\section*{Shake-off of a K electron after a small, sudden change of nuclear charge}

\paragraph{On the premises.}
An electron is bound in the $1s$ state of a nucleus whose charge number changes abruptly from $Z$ to $Z'=Z+\delta Z$. Afterwards it is found in the new $1s$ state, in a higher bound state (shake-up) or in the continuum (shake-off). The probabilities of these outcomes are derived from four premises.
\begin{enumerate}
\item The electron obeys the nonrelativistic Schr\"odinger equation, without spin-dependent terms or coupling to radiation. The nucleus is a point charge of infinite mass and stays at rest.
\item The change of the nuclear charge is the sole perturbation. Whatever carries the charge away does not act on the electron.
\item The change is complete after a time $\tau$, and the limit $\tau\to0$ is taken.
\item In a two-electron ion the electrons do not interact with each other.
\end{enumerate}
Atomic units are used: lengths in Bohr radii, energies in hartrees $E_{\rm h}$, times in $\hbar/E_{\rm h}$. We write
\begin{equation}
H(Z)=-\frac12\nabla^2-\frac{Z}{r},\qquad
\epsilon=\frac{\delta Z}{Z},\qquad
\rho=\frac{Z'}{Z}=1+\epsilon ,
\label{eq:H}
\end{equation}
and require $0<|\epsilon|<1$. An $s$ state is $\psi=R(r)/\sqrt{4\pi}$ with real $R$, and radial integrals carry the weight $r^2\,dr$. The initial state and its energy are
\begin{equation}
R_0=2Z^{3/2}e^{-Zr},\qquad E_0=-\frac{Z^2}{2}.
\label{eq:initial}
\end{equation}
The subscript $0$ marks this state. The labels $n$ and $k$, or $f$ for either, mark eigenstates of the final Hamiltonian $H(Z')$.

\paragraph{On ``the wave function has no time to change''.}
During the change let the Hamiltonian be $H(Z)-g(t)\,\delta Z/r$, where $g$ goes from $0$ to $1$ and stays between these values. Let $U(t)$ be its unitary propagator, and let $\chi(t)=e^{-iE_0t}\psi_0$ be the state that would be present had nothing happened. The Schr\"odinger equations for $U$ and $\chi$ give
\begin{equation}
\frac{d}{dt}\left[U^\dagger(t)\chi(t)\right]
=-i\,g(t)\,\delta Z\;U^\dagger(t)\,\frac1r\,\chi(t).
\end{equation}
Integrate from $0$ to $\tau$ and take the norm. A unitary operator preserves norms, the norm of an integral is at most the integral of the norm, and $\|\psi_0/r\|^2=4Z^3\int_0^\infty e^{-2Zr}dr=2Z^2$. Hence
\begin{equation}
\left\|U(\tau)\psi_0-e^{-iE_0\tau}\psi_0\right\|
\le\sqrt2\,Z\,|\delta Z|\,\tau=\sqrt2\,|\epsilon|\,Z^2\tau .
\label{eq:sudden}
\end{equation}
For $\tau\to0$ the state just after the change is therefore $\psi_0$. The square root of a probability is the norm of a projection of the state, so a finite $\tau$ alters it by no more than the right side of \eqref{eq:sudden}. For small $|\epsilon|$ the square roots of the total shake-up probability, the total shake-off probability and their sum will turn out to be of order $|\epsilon|$. The factor $|\epsilon|$ thus cancels from their relative errors, and $Z^2\tau\ll1$ is a sufficient condition for these three totals to be close to their values in the limit of premise 3.

\paragraph{On the states in which to expand.}
After the change the state evolves under $H(Z')$. Its coefficients in the eigenstates of $H(Z')$ then change by phases, and their squared moduli are the constant probabilities we seek. Since $\psi_0$ is spherically symmetric, its overlap with any state of angular momentum $l>0$ vanishes in the angular integration. What remains are the bound $s$ states $R_n$, with $E_n=-Z'^2/(2n^2)$ and unit norm, and the continuum $s$ states $R_k$, with $E_k=k^2/2$ and $\int R_kR_{k'}r^2dr=\delta(k-k')$. Define
\begin{equation}
a_f=\int_0^\infty R_fR_0\,r^2dr,\qquad
P_n=a_n^2,\qquad
P_{\rm up}=\sum_{n=2}^\infty P_n,\qquad
P_{\rm off}=\int_0^\infty a_k^2\,dk .
\label{eq:defs}
\end{equation}
The bound and continuum Coulomb states together are complete, so the total shake probability is
\begin{equation}
P_{\rm sh}\equiv P_{\rm up}+P_{\rm off}=1-P_1 .
\label{eq:closure}
\end{equation}
Free waves cannot stand in for the $R_k$. They are complete by themselves, so their squared overlaps with $\psi_0$ would add up to one even for $\delta Z=0$.

\paragraph{On the factor 3/4.}
By \eqref{eq:closure} the total needs a single overlap, that of the two $1s$ functions:
\begin{equation}
a_1=4(ZZ')^{3/2}\int_0^\infty r^2e^{-(Z+Z')r}dr
=\frac{8(ZZ')^{3/2}}{(Z+Z')^3}.
\end{equation}
Its square is the cube of $4ZZ'/(Z+Z')^2$. With $4ZZ'=(Z+Z')^2-(\delta Z)^2$ this gives
\begin{equation}
P_{\rm sh}=1-\left[1-\left(\frac{\epsilon}{2+\epsilon}\right)^2\right]^3
=\frac34\,\epsilon^2+O(\epsilon^3).
\label{eq:total}
\end{equation}
The coefficient has a direct meaning. Differentiating \eqref{eq:initial} gives $Z\,\partial R_0/\partial Z=(\tfrac32-Zr)R_0$. This function is orthogonal to $R_0$, because $\langle Zr\rangle=\tfrac32$ in the $1s$ state. To first order the difference between the old and the new ground state therefore lies wholly in the excited states. Its squared norm is $\epsilon^2$ times the variance of $Zr$, which is $\langle Z^2r^2\rangle-\langle Zr\rangle^2=3-\tfrac94=\tfrac34$.

\paragraph{On one integral that serves all final states.}
To divide the total between bound and free states we need each $a_f$. Write $R_f=N_f\,u(r)/r$, with $u(0)=0$ and $du/dr=1$ at the origin, so that $N_f=R_f(0)$, which we choose positive. Multiplied by $r$, the radial equation at energy $E_f$ reads
\begin{equation}
r\,\frac{d^2u}{dr^2}+2Z'u+2E_f\,r\,u=0 .
\label{eq:radial}
\end{equation}
Because $R_0$ is an exponential, the overlap is a derivative of the Laplace transform of $u$:
\begin{equation}
J(s)=\int_0^\infty e^{-sr}u(r)\,dr,\qquad
a_f=-2Z^{3/2}N_f\left.\frac{dJ}{ds}\right|_{s=Z}.
\label{eq:laplace}
\end{equation}
The transform exists for $s>0$, since $u$ is bounded for both kinds of state. Two integrations by parts turn $d^2u/dr^2$ into $s^2J-1$, and a factor $r$ acts on a transform as $-d/ds$. Equation \eqref{eq:radial} becomes $-d(s^2J-1)/ds+2Z'J-2E_f\,dJ/ds=0$, or
\begin{equation}
(s^2+2E_f)\,\frac{dJ}{ds}=2(Z'-s)\,J .
\label{eq:ode}
\end{equation}
This equation is of first order and needs one condition. For large $s$ the transform is governed by the region near the origin, where $u\simeq r$, so $s^2J\to1$ as $s\to\infty$.

\paragraph{On the origin of the factor $\delta Z$.}
Set $s=Z$ in \eqref{eq:ode} and insert the derivative in \eqref{eq:laplace}:
\begin{equation}
a_f=-\frac{4Z^{3/2}N_f\,\delta Z}{Z^2+2E_f}\,J(Z)
=\delta Z\,\frac{\langle f|\,r^{-1}|0\rangle}{E_0-E_f}.
\label{eq:amp}
\end{equation}
The second form uses $\langle f|r^{-1}|0\rangle=2Z^{3/2}N_fJ(Z)$. The denominator $Z^2+2E_f$ is positive in the continuum, and also for $n\ge2$, because $Z'<2Z$. Every shake amplitude thus carries an explicit factor $\delta Z$, and every shake probability a factor $(\delta Z)^2$. No expansion has been made so far: the state $f$ in \eqref{eq:amp} still belongs to the charge $Z'$. Replacing it by the corresponding state of charge $Z$ gives the amplitude to first order in $\delta Z$.

\paragraph{On solving for the transform.}
For a bound state put $2E_n=-\kappa^2$ with $\kappa=Z'/n$. Separating the variables in \eqref{eq:ode} and using partial fractions gives
\begin{equation}
\frac{d\ln J}{ds}=-\frac{2s}{s^2-\kappa^2}
+\frac{Z'}{\kappa}\left(\frac1{s-\kappa}-\frac1{s+\kappa}\right).
\end{equation}
With $Z'/\kappa=n$ and the condition at large $s$, the solution for $s>\kappa$ is
\begin{equation}
J_n(s)=\frac1{s^2-\kappa^2}\left(\frac{s-\kappa}{s+\kappa}\right)^{n}.
\label{eq:Jn}
\end{equation}
The point $s=Z$ lies in this range for every $n\ge2$. For a continuum state $2E_k=k^2$, and $d\ln J/ds=(2Z'-2s)/(s^2+k^2)$. The antiderivative of $1/(s^2+k^2)$ that vanishes at infinity is $-k^{-1}\arctan(k/s)$, so
\begin{equation}
J_k(s)=\frac1{s^2+k^2}\exp\left(-\frac{2Z'}{k}\arctan\frac ks\right),
\label{eq:Jk}
\end{equation}
with the arctangent between $0$ and $\pi/2$. The integration runs along real $s$, so no choice of a complex branch arises.

\paragraph{On the normalisation.}
The constants $N_f$ follow from the standard Coulomb functions. The normalised bound state is
\begin{equation}
R_n=2Z'^{3/2}n^{-5/2}\,e^{-Z'r/n}\,L^{(1)}_{n-1}(2Z'r/n),
\end{equation}
in the convention in which the Laguerre polynomial has $L^{(1)}_{n-1}(0)=n$. In the continuum, the regular Coulomb function $F_0$ oscillates with unit amplitude at large $r$, so normalisation to $\delta(k-k')$ requires $R_k=\sqrt{2/\pi}\,F_0/r$. Near the origin $F_0\simeq\sqrt{G}\,kr$, where $G=y/(1-e^{-y})$ with $y=2\pi Z'/k$ is the Sommerfeld factor of an attractive Coulomb field. Taking both functions at $r=0$ gives
\begin{equation}
N_n^2=\frac{4Z'^3}{n^3},\qquad
N_k^2=\frac2\pi\,k^2G=\frac{4Z'k}{1-e^{-2\pi Z'/k}} .
\label{eq:norm}
\end{equation}

\paragraph{On why the ratio $\delta Z/Z$ is the sole variable.}
Square \eqref{eq:amp} and insert \eqref{eq:Jn} and \eqref{eq:norm}:
\begin{equation}
P_n=\frac{64\,Z^3Z'^3(\delta Z)^2}{n^3\,(Z^2-\kappa^2)^4}
\left(\frac{Z-\kappa}{Z+\kappa}\right)^{2n}.
\end{equation}
Now $Z\pm\kappa=Z(n\pm\rho)/n$. The denominator supplies $n^8/Z^8$, the numerator contains $Z^8\rho^3\epsilon^2$, and the powers of $Z$ cancel:
\begin{equation}
P_n=\epsilon^2A_n(\rho),\qquad
A_n(\rho)=64\,\rho^3n^5\,\frac{(n-\rho)^{2n-4}}{(n+\rho)^{2n+4}} .
\label{eq:Pn}
\end{equation}
In the continuum the same steps with \eqref{eq:Jk} give
\begin{equation}
a_k^2=\frac{64\,Z^3Z'(\delta Z)^2\,k}{(Z^2+k^2)^4}\;
\frac{\exp[-(4Z'/k)\arctan(k/Z)]}{1-e^{-2\pi Z'/k}} .
\end{equation}
In terms of the scaled wave number $q=k/Z$, with $dk=Z\,dq$, the powers of $Z$ cancel again:
\begin{equation}
P_{\rm off}=\epsilon^2\int_0^\infty W(q,\rho)\,dq,\qquad
W(q,\rho)=\frac{64\,\rho\,q\,\exp[-(4\rho/q)\arctan q]}
{(1+q^2)^4\,\left(1-e^{-2\pi\rho/q}\right)} .
\label{eq:W}
\end{equation}
All probabilities are thus functions of $\epsilon$ alone. The ejected electron has the kinetic energy $Z^2q^2/2$, so $q^2$ is that energy in units of the initial binding energy.

\paragraph{On the two ends of the spectrum.}
As $n\to\infty$, the factor $[(n-\rho)/(n+\rho)]^{2n-4}$ tends to $e^{-4\rho}$. As $q\to0$, the ratio $(\arctan q)/q$ tends to one and $e^{-2\pi\rho/q}$ to zero. Therefore
\begin{equation}
n^3A_n\to64\,\rho^3e^{-4\rho},\qquad
\frac{W}{q}\to64\,\rho\,e^{-4\rho}.
\label{eq:threshold}
\end{equation}
Divide $P_n$ by the level spacing $dE_n/dn=Z^2\rho^2/n^3$, and $\epsilon^2W$ by $dE_k/dq=Z^2q$. Both quotients tend to $64\epsilon^2\rho\,e^{-4\rho}/Z^2$. The probability per unit energy is continuous across the ionisation threshold, which checks the two normalisations in \eqref{eq:norm} against each other. For $q\to\infty$ the exponential in the numerator of $W$ tends to one and $1-e^{-2\pi\rho/q}\simeq2\pi\rho/q$, so that $W\simeq32/(\pi q^6)$.

\paragraph{On taking the limit inside the sum and the integral.}
The small-$\epsilon$ law results from setting $\rho=1$ in $A_n$ and $W$. Since infinitely many states contribute, this step needs a bound that is uniform in $\rho$. For $n\ge2$ the factor $[(n-\rho)/(n+\rho)]^{2n-4}$ is at most one. In $W$ the exponential in the numerator is at most one, and $e^y\ge1+y$ implies $1/(1-e^{-y})\le1+1/y$. Hence
\begin{equation}
A_n\le\frac{64\rho^3}{n^3},\qquad
W\le\frac{64}{(1+q^2)^4}\left(\rho q+\frac{q^2}{2\pi}\right).
\label{eq:bounds}
\end{equation}
Putting $\rho=2$ on the right gives a summable and an integrable majorant for the whole range $|\epsilon|<1$. By the dominated convergence theorem, the limit $\epsilon\to0$ may be taken term by term and under the integral sign.

\paragraph{The result.}
Under premises 1 to 3, and to leading order in $\delta Z/Z$, the probabilities per $1s$ electron are
\begin{equation}
P_{\rm sh}\simeq\frac34\left(\frac{\delta Z}{Z}\right)^2,\qquad
P_{\rm up}\simeq C_{\rm up}\left(\frac{\delta Z}{Z}\right)^2,\qquad
P_{\rm off}\simeq C_{\rm off}\left(\frac{\delta Z}{Z}\right)^2,
\label{eq:result}
\end{equation}
with the coefficients
\begin{equation}
C_{\rm up}=\sum_{n=2}^\infty\frac{64\,n^5(n-1)^{2n-4}}{(n+1)^{2n+4}}=0.424,
\label{eq:Cup}
\end{equation}
\begin{equation}
C_{\rm off}=\int_0^\infty\frac{64\,q\,\exp[-(4/q)\arctan q]}
{(1+q^2)^4\,\left(1-e^{-2\pi/q}\right)}\,dq=0.326.
\label{eq:Coff}
\end{equation}
The series has been summed directly up to $n=50$, with the later terms replaced by their limiting form $64e^{-4}/n^3$ from \eqref{eq:threshold}. Its first three terms are 0.312, 0.0593 and 0.0217. The integral has been evaluated by quadrature, independently of the series. The two coefficients add up to 0.75000, as \eqref{eq:closure} and \eqref{eq:total} demand. Of all shaken electrons, 43.5 per cent are ejected and 41.6 per cent go to the $2s$ state.

\paragraph{On the energy that the shaking takes.}
Since $H(Z')=H(Z)-\delta Z/r$ and $\langle1/r\rangle=Z$ in the initial state, the mean energy after the change is $-Z^2/2-Z\,\delta Z$. It exceeds the new ground-state energy $-Z'^2/2$ by $(\delta Z)^2/2$, whatever the value of $Z$. The same excess is the sum of the excitation energies weighted with their probabilities. To leading order these energies are $Z^2(1-n^{-2})/2$ and $Z^2(1+q^2)/2$, and the majorants \eqref{eq:bounds} remain summable and integrable with these weights. Division by $(\delta Z)^2/2$ gives a second sum rule,
\begin{equation}
\sum_{n=2}^\infty\left(1-\frac1{n^2}\right)A_n(1)
+\int_0^\infty(1+q^2)\,W(q,1)\,dq=1 .
\label{eq:energy}
\end{equation}
Evaluated as before, the two parts are 0.337 and 0.663. Dividing the second by $C_{\rm off}$ and subtracting one gives the mean of $q^2$: an ejected electron carries on average 1.03 times the initial binding energy. At fixed $\delta Z$ the probability falls as $1/Z^2$ while the energy per event grows as $Z^2$, so their product stays constant.

\paragraph{On the sign of $\delta Z$.}
The leading law is even in $\delta Z$, and the sign enters at the next order. From \eqref{eq:W},
\begin{equation}
\frac{\partial\ln W}{\partial\rho}
=\frac1\rho-\frac{4\arctan q}{q}-\frac{2\pi/q}{e^{2\pi\rho/q}-1}.
\label{eq:dlog}
\end{equation}
The three terms are bounded in magnitude by $1/\rho$, $4$ and $1/\rho$ for all $q$. Together with \eqref{eq:bounds} this permits differentiation under the integral sign near $\rho=1$, and
\begin{equation}
P_{\rm off}=C_{\rm off}\,\epsilon^2\left[1+b\,\epsilon+o(\epsilon)\right],\qquad
b=\frac1{C_{\rm off}}\int_0^\infty
\left.W\,\frac{\partial\ln W}{\partial\rho}\right|_{\rho=1}dq=-2.39.
\label{eq:next}
\end{equation}
Since $b$ is negative, a small increase of the charge ejects the electron less often than an equal decrease. The correction displayed here is small when $|b\,\delta Z|\ll Z$.

\paragraph{On ``per electron'' and ``per ion''.}
By premise 4 the ground state of a two-electron ion is $\psi_0(\mathbf r_1)\psi_0(\mathbf r_2)$ times the spin singlet. The perturbation does not act on spin, so the singlet continues to carry the antisymmetry, and the Pauli principle forbids no term in the expansion of the symmetric spatial product. Let $\Pi_j$ project electron $j$ on the continuum of $H(Z')$. The projector for both electrons remaining bound is $(1-\Pi_1)(1-\Pi_2)$, and its expectation value in the product state factorises into $(1-P_{\rm off})^2$. The probability that the ion loses at least one electron is then
\begin{equation}
P_{\rm ion}=1-(1-P_{\rm off})^2=2P_{\rm off}-P_{\rm off}^2
\simeq2\,C_{\rm off}\left(\frac{\delta Z}{Z}\right)^2 .
\label{eq:ion}
\end{equation}
The leading coefficient is 0.652. The loss of both electrons has the probability $P_{\rm off}^2$, which is of fourth order in $\epsilon$.

\paragraph{Numerical illustration: from B$^{3+}$ to Fe$^{24+}$.}
Take $\delta Z=+1$, so that $\epsilon=1/Z$ and the leading law is $P_{\rm off}\simeq C_{\rm off}/Z^2$. Each ion is named by its nucleus before the change, and the numbers are those of the model of non-interacting electrons set by premises 1 to 4. In the table $P_{\rm sh}$ comes from the closed form in \eqref{eq:total}, $P_{\rm off}$ from \eqref{eq:W} and $P_{\rm ion}$ from \eqref{eq:ion}, all without expansion in $\epsilon$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Ion & $Z$ & $10^3P_{\rm sh}$ & $10^3P_{\rm off}$ & $10^3C_{\rm off}/Z^2$ & $Z^2P_{\rm off}$ & $10^3P_{\rm ion}$\\
\hline
B$^{3+}$ & 5 & 24.6 & 8.00 & 13.0 & 0.200 & 15.9\\
O$^{6+}$ & 8 & 10.3 & 3.76 & 5.10 & 0.241 & 7.51\\
Si$^{12+}$ & 14 & 3.56 & 1.40 & 1.66 & 0.275 & 2.80\\
Ca$^{18+}$ & 20 & 1.78 & 0.723 & 0.816 & 0.289 & 1.45\\
Fe$^{24+}$ & 26 & 1.07 & 0.440 & 0.483 & 0.297 & 0.880\\
\hline
\end{tabular}
\end{center}

The sufficient condition drawn from \eqref{eq:sudden} for the total probabilities asks for $\tau\ll\hbar/(Z^2E_{\rm h})$, a time of 0.968 attoseconds for B$^{3+}$ and 0.0358 attoseconds for Fe$^{24+}$. Along the table $Z^2P_{\rm off}$ rises towards $C_{\rm off}$ from below, in agreement with the negative sign of $b$. The ratio of the unexpanded probability to the leading law is 0.613 for B$^{3+}$ and 0.912 for Fe$^{24+}$. For iron the factor $1+b/Z=0.908$ of \eqref{eq:next} reproduces this ratio to within one per cent. From B$^{3+}$ to Fe$^{24+}$ the shake-off probability per electron falls by a factor of 18.2, where the $1/Z^2$ law alone gives 27.0.

The unexpanded $P_{\rm off}$ of \eqref{eq:W} is compared in the figure with the leading law \eqref{eq:result} and the corrected law \eqref{eq:next}, all divided by $\epsilon^2$ and plotted against $\epsilon$; the points are the ions of the table, with $\delta Z=+1$, from Fe$^{24+}$ on the left to B$^{3+}$ on the right. The leading law, here the constant $C_{\rm off}=0.326$, overestimates the shake-off when the charge increases and underestimates it when the charge decreases. The line $C_{\rm off}(1+b\epsilon)$ is the tangent at $\epsilon=0$ and accounts for most of the difference in the range shown, although it falls below the unexpanded curve on both sides.

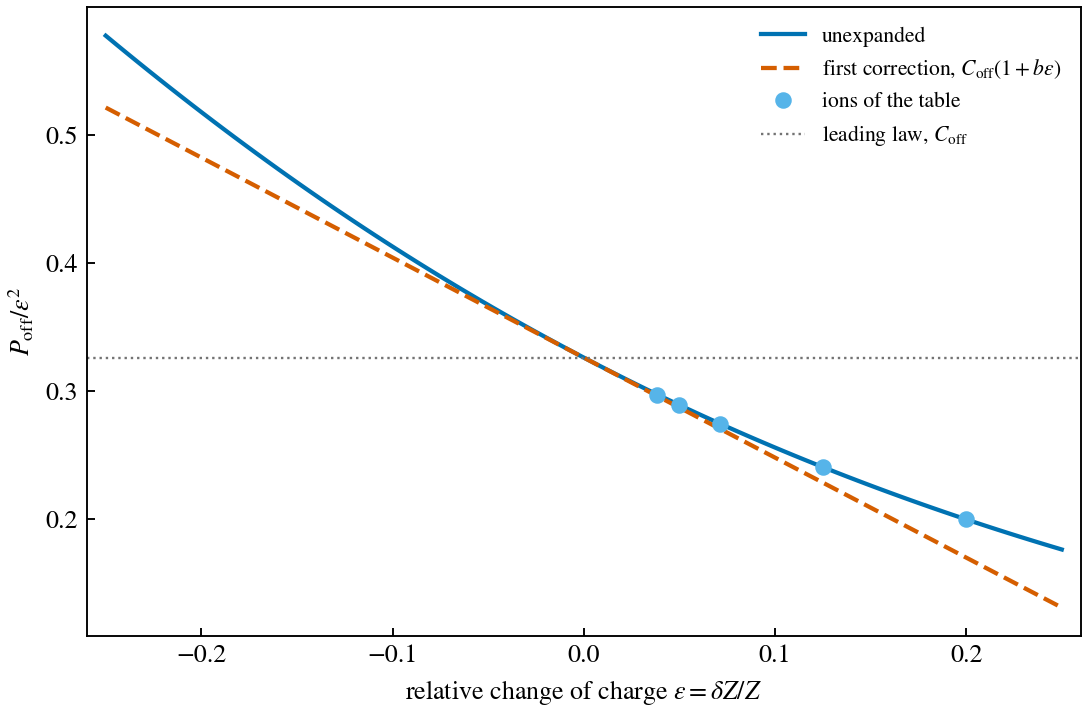

